# How does a grain-boundary groove respond to a changed anneal?

A polycrystalline Si film, initially flat, is annealed at 1300 K for 600 s. Grooves form where grain boundaries meet its free surface. How does their depth change with time, temperature, surface diffusivity and the two interface energies?

## The groove law

Take an isolated, stationary boundary at $x=0$, perpendicular to the surface of an unstressed film that is thicker than the groove is deep. The surface energy $\gamma_s$ is isotropic, slopes are small, and atoms move by surface diffusion alone. The height $y(x,t)$ points out of the solid.

Curvature shifts the chemical potential by $\mu=-\Omega\gamma_s y_{xx}$, where $\Omega$ is the atomic volume. With $\nu$ atoms per unit area and surface diffusivity $D_s$, the flux is $J=-(\nu D_s/k_BT)\mu_x$. Conservation of atoms, $y_t=-\Omega J_x$, gives

$$y_t=-By_{xxxx},\qquad B=\frac{D_s\gamma_s\nu\Omega^2}{k_BT}.$$

At the root, the flank angle $\theta$ obeys the tension balance $2\gamma_s\sin\theta=\gamma_{gb}$, with $\gamma_{gb}$ the boundary energy. For small slopes, $y_x(0^+,t)=m=\gamma_{gb}/(2\gamma_s)$. No atoms enter the boundary, so $y_{xxx}(0^+,t)=0$.

The Laplace transform $Y(x,s)$ of the height satisfies $sY+BY_{xxxx}=0$. The solution that decays for $x>0$ and meets both root conditions is

$$Y=\frac{m}{2ks}e^{-kx}(\sin kx-\cos kx),\qquad k=\left(\frac{s}{4B}\right)^{1/4}.$$

Thus $Y(0,s)=-mB^{1/4}/(\sqrt2\,s^{5/4})$. Since $t^{1/4}$ transforms to $\Gamma(5/4)/s^{5/4}$, the root's depth below the original surface follows Mullins' law:

$$d=\frac{m\,(Bt)^{1/4}}{\sqrt2\,\Gamma(5/4)}=0.780\,m\,\ell,\qquad \ell=(Bt)^{1/4}.$$

The depth is proportional to a slope $m$, set by energies, times a lateral length $\ell$, set by diffusion.

## Predict first

Let $D_s=D_0e^{-Q/k_BT}$, with $D_0$, $Q$, $\nu$, $\Omega$ and both energies independent of temperature. Change one quantity at a time.

- **Longer anneal.** The slope stays fixed while $\ell$ grows. Doubling the time deepens the groove by the factor $2^{1/4}$.
- **Higher temperature.** Faster diffusion competes with the $1/T$ in $B$. The sensitivity $\partial\ln d/\partial\ln T=(Q/k_BT-1)/4$ is positive for $Q>k_BT$.
- **Slower surface diffusion.** The groove is shallower, with $d\propto D_s^{1/4}$.
- **Lower boundary energy.** The flanks flatten at unchanged $\ell$, so $d\propto\gamma_{gb}$.
- **Higher surface energy.** Transport speeds up, $\ell\propto\gamma_s^{1/4}$, but the flanks flatten, $m\propto1/\gamma_s$. Flattening wins: $d\propto\gamma_s^{-3/4}$.

## Then calculate

Assume a model film with $\gamma_s$ = 1.0 J/m², $\gamma_{gb}$ = 0.3 J/m², $\Omega$ = 0.02 nm³, $\nu$ = 10 nm⁻², $D_0$ = 10⁻⁶ m²/s and $Q$ = 2.0 eV. The following numbers belong to this model and are not measured properties of silicon.

The baseline has $m$ = 0.150, $B$ = 3930 nm⁴/s and $\ell$ = 39.2 nm. The temperature sensitivity is 4.21, so to first order an extra 50 K deepens the groove by 16.2%. The full law gives:

| Change | Depth (nm) | Depth change (%) |
|---|---|---|
| Baseline | 4.59 | 0 |
| Time × 2 | 5.45 | +18.9 |
| Temperature + 50 K | 5.36 | +16.9 |
| $D_s$ × 0.1 | 2.58 | -43.8 |
| $\gamma_{gb}$ × 0.8 | 3.67 | -20.0 |
| $\gamma_s$ × 1.2 | 4.00 | -12.8 |

At fixed $m$, equal $Bt$ means equal depth, so the hotter anneal restores the baseline depth if shortened to 322 s. Halving the depth takes either half the boundary energy or a 16-fold cut in $D_st$ at fixed temperature.

The groove depth $d$ is plotted against annealing time on logarithmic axes, for the baseline film at 1300 K and for the table's changes in $T$, $\gamma_s$, $\gamma_{gb}$ and $D_s$, made one at a time. Every line has slope 1/4, so each change multiplies the depth by the same factor at all times. The hotter anneal reaches the baseline depth of 4.59 nm after 322 s instead of 600 s, while the other three changes delay it.

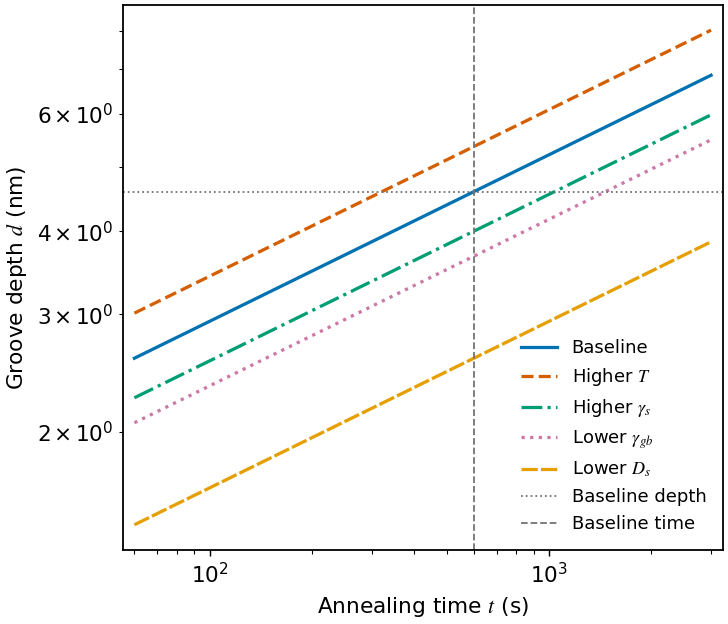

